\section*{Appendix: Domain errors in local F12 theory and the dispersion tail}

\subsection*{Premises}

We use atomic units and real orbitals. Two electrons of opposite spin, separated by $\mathbf r=\mathbf r_1-\mathbf r_2$, occupy localized orbitals $i$ and $j$. Exchange between different orbitals and coupling to other pairs are omitted. In the semicanonical treatment the zeroth-order operator $H_0-E_0$ annihilates $|ij\rangle$ and is taken to be diagonal in the orthonormal virtual products $|ab\rangle$, with eigenvalues $D_{ab}>0$. With $K_{ab}=\langle ab|r^{-1}|ij\rangle$ and $t_{ab}=-K_{ab}/D_{ab}$, the Hylleraas functional of a pair function $\sum c_{ab}|ab\rangle$ is
\begin{equation}
J=\sum_{ab}\left(D_{ab}c_{ab}^2+2K_{ab}c_{ab}\right)
=\sum_{ab}D_{ab}\left[(c_{ab}-t_{ab})^2-t_{ab}^2\right].
\end{equation}
Local F12 theory varies the amplitudes inside the domain $[ij]$ and adds $Q_{12}F_{12}|ij\rangle$, where
\begin{equation}
Q_{12}=(1-O_1)(1-O_2)\Bigl(1-\sum_{ab\in[ij]}|ab\rangle\langle ab|\Bigr),
\qquad F_{12}=-\frac{e^{-\gamma r}}{2\gamma},
\end{equation}
$O_k$ projects electron $k$ on the occupied space, and $\gamma>0$. Minimization gives $c_{ab}=t_{ab}$ inside the domain; outside, $c_{ab}$ is fixed at $g_{ab}=\langle ab|F_{12}|ij\rangle$.

The domain error is the excess of $J$ over its value when the domain spans the whole orbital basis. Products beyond that basis contribute equally to both values. The errors without and with the geminal are therefore
\begin{equation}
\Delta_0={\sum_{ab}}'D_{ab}t_{ab}^2,\qquad
\Delta_{\mathrm{F12}}={\sum_{ab}}'D_{ab}(t_{ab}-g_{ab})^2,
\label{eq:domain}
\end{equation}
where the prime selects basis products outside $[ij]$. A term is reduced when $0<g_{ab}/t_{ab}<2$.

We model the Si--Si bond of disilane by an isotropic harmonic well of frequency $\omega$, whose ground state is the occupied orbital. The well of electron 2 lies at the origin and that of electron 1 at $\mathbf R=R\,\mathbf e_z$. Thus $R=0$ describes the pair within one bond, and large $R$ describes dispersion between the bonds of two coaxial molecules. Each electron has the three $p$ functions of its own well as virtual basis, so $D_{ab}=2\omega$. The minimal domain is the single product $p_zp_z$.

\subsection*{A wrong attempt}

The following argument is wrong. It starts from the slope $1/2$ of $F_{12}$ at $r=0$, which satisfies Kato's cusp condition and cancels the Coulomb singularity:
\begin{equation}
(H_0-E_0)F_{12}|ij\rangle
=\left[-\nabla^2F_{12}+\omega(\mathbf r-\mathbf R)\cdot\nabla F_{12}\right]|ij\rangle
=\left(-\frac1r+W\right)|ij\rangle,
\label{eq:cusp}
\end{equation}
with $\nabla$ acting on $\mathbf r$ and
\begin{equation}
W=\frac{1-e^{-\gamma r}}{r}
+\frac{e^{-\gamma r}}{2}\left[\gamma+\omega\,\frac{(\mathbf r-\mathbf R)\cdot\mathbf r}{r}\right].
\label{eq:W}
\end{equation}
Since $W$ is bounded while $1/r$ diverges, the attempt drops $W$ and projects on $\langle ab|$:
\begin{equation}
D_{ab}\,g_{ab}=-K_{ab}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Then $g_{ab}=t_{ab}$, and Eq.~\eqref{eq:domain} gives the wrong answer $\Delta_{\mathrm{F12}}=0$ at every $R$: the geminal seems to restore all the dispersion energy that the domain omits.

\subsection*{The symptom}

This answer does not contain $\gamma$. Yet $|F_{12}|\le 1/(2\gamma)$ implies $|g_{ab}|\le 1/(2\gamma)$, so in a finite basis $\Delta_{\mathrm{F12}}\to\Delta_0$ as $\gamma\to\infty$. The attempt has a uniformly vanishing geminal recover a finite energy.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:wrong}. With $W_{ab}=\langle ab|W|ij\rangle$, projection of Eq.~\eqref{eq:cusp} gives
\begin{equation}
D_{ab}(g_{ab}-t_{ab})=W_{ab},\qquad
\Delta_{\mathrm{F12}}={\sum_{ab}}'\frac{W_{ab}^2}{D_{ab}}.
\end{equation}
The singularity dominates $W$ as $r\to0$, but a distant pair has its density near $r=R$. For $\gamma r\gg1$, Eq.~\eqref{eq:W} reduces to $1/r$ up to exponentially decaying terms. The discarded operator is then the very interaction that produces dispersion.

\subsection*{The mended derivation}

In $|ij\rangle$ the vector $\mathbf r$ is Gaussian, with mean $\mathbf R$ and variance $1/\omega$ per component. Let $\bar f(R)$ be the corresponding average of a function $f(r)$. Each $p$ function is the ground state times $\sqrt{2\omega}$ times a Cartesian displacement from its centre. One integration by parts per electron yields
\begin{equation}
\langle ab|f|ij\rangle=-\frac{1}{2\omega}\,
\frac{\partial^2\bar f}{\partial R_a\,\partial R_b},\qquad a,b\in\{x,y,z\}.
\end{equation}
For $\mathbf R$ along $z$ this matrix is diagonal. The excluded products that contribute are $p_xp_x$ and $p_yp_y$, each with
\begin{equation}
t=\frac{\bar V'(R)}{4\omega^2R},\qquad g=-\frac{\bar F'(R)}{2\omega R}.
\end{equation}
Here the averages of $V=1/r$ and $F_{12}$ are
\begin{equation}
\bar V=\frac{\operatorname{erf}\bigl(R\sqrt{\omega/2}\bigr)}{R},\qquad
\bar F=-\frac{e^{\gamma^2/(2\omega)}}{4\gamma R}\left[h(R)-h(-R)\right],
\end{equation}
\begin{equation}
h(R)=\Bigl(R+\frac{\gamma}{\omega}\Bigr)e^{\gamma R}
\operatorname{erfc}\Bigl(\frac{\gamma+\omega R}{\sqrt{2\omega}}\Bigr).
\end{equation}
Equation~\eqref{eq:domain} becomes
\begin{equation}
\Delta_0=4\omega t^2,\qquad \Delta_{\mathrm{F12}}=(1-q)^2\Delta_0,\qquad q=g/t.
\label{eq:mended}
\end{equation}
At $R=0$, $\bar f'/R$ becomes the average of $\nabla^2f/3$. With $\kappa=\gamma/\sqrt\omega$,
\begin{equation}
t=-\frac{1}{6\sqrt{2\pi\omega}},\qquad
q=\int_0^\infty(2s-\kappa s^2)\,e^{-\kappa s-s^2/2}\,ds.
\end{equation}
For $R\to\infty$ at fixed $\gamma$,
\begin{equation}
\Delta_0\simeq\frac{1}{4\omega^3R^6},\qquad
q\simeq(\omega R^2-\gamma R-1)\,e^{\gamma^2/(2\omega)-\gamma R}\to0.
\end{equation}
Hence $\Delta_{\mathrm{F12}}/\Delta_0\to1$: the geminal leaves the $R^{-6}$ coefficient of the domain error unchanged. The retained $p_zp_z$ amplitude tends to $-2t$, so the missing part is one third of the pair's London energy $-3/(4\omega^3R^6)$.

\subsection*{Size of the error}

We assume $\omega=0.5$, $\gamma=1$ and intermolecular distances of 8 and 10 bohr. Equation~\eqref{eq:mended} gives the following values for one electron pair; they belong to the model, not to real disilane.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (bohr) & $q$ & $\Delta_0$ (meV) & $\Delta_{\mathrm{F12}}$ (meV) & removed (\%) \\
\hline
0 & 0.2106 & 481 & 300 & 37.7 \\
8 & 0.0210 & 0.208 & 0.199 & 4.2 \\
10 & 0.0048 & 0.0544 & 0.0539 & 1.0 \\
\hline
\end{tabular}
\end{center}

The wrong attempt predicts zero in the fourth column, so that column is its error. Within the bond the geminal removes 37.7\% of the domain error. For the dispersion pair at 10 bohr it removes 1.0\%, and 0.0539 meV of the original 0.0544 meV remains.

The removed fraction of the domain error, $1-\Delta_{\mathrm{F12}}/\Delta_0=1-(1-q)^2$, is plotted against $R$ at $\omega=0.5$ for $\gamma=0.5$, 1 and 2; the wrong attempt puts it at unity for every $R$ and $\gamma$. A smaller $\gamma$ removes more of the error and reaches farther, but each curve falls to zero at large $R$, so the geminal does not restore the dispersion tail.

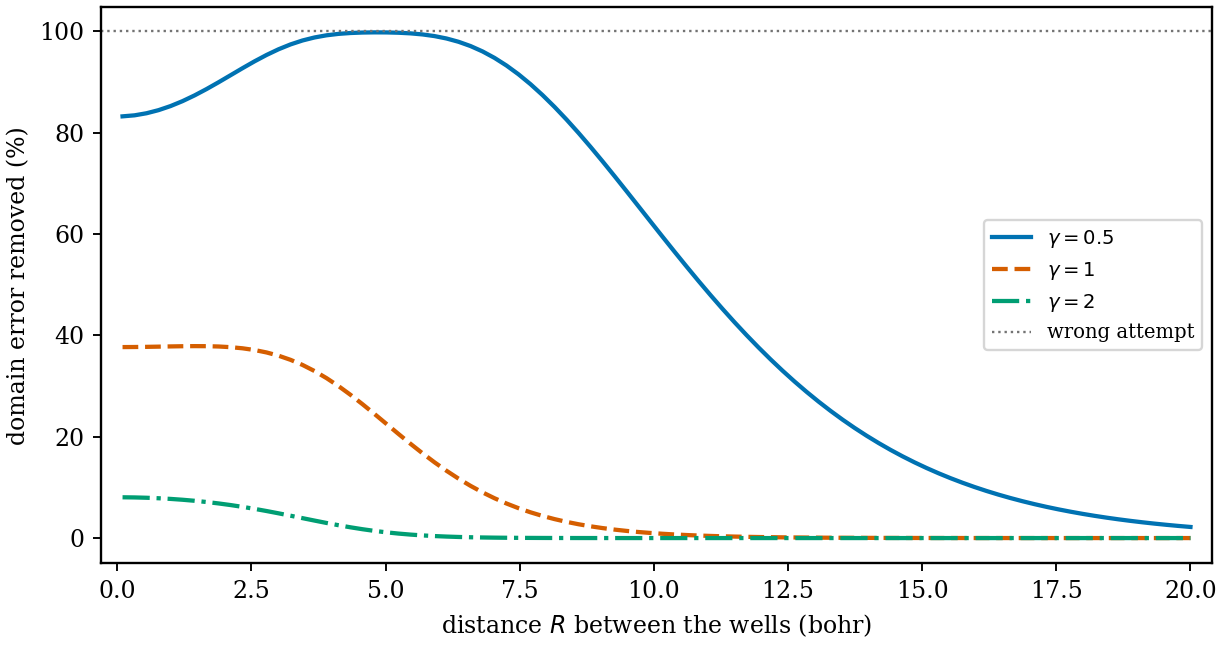

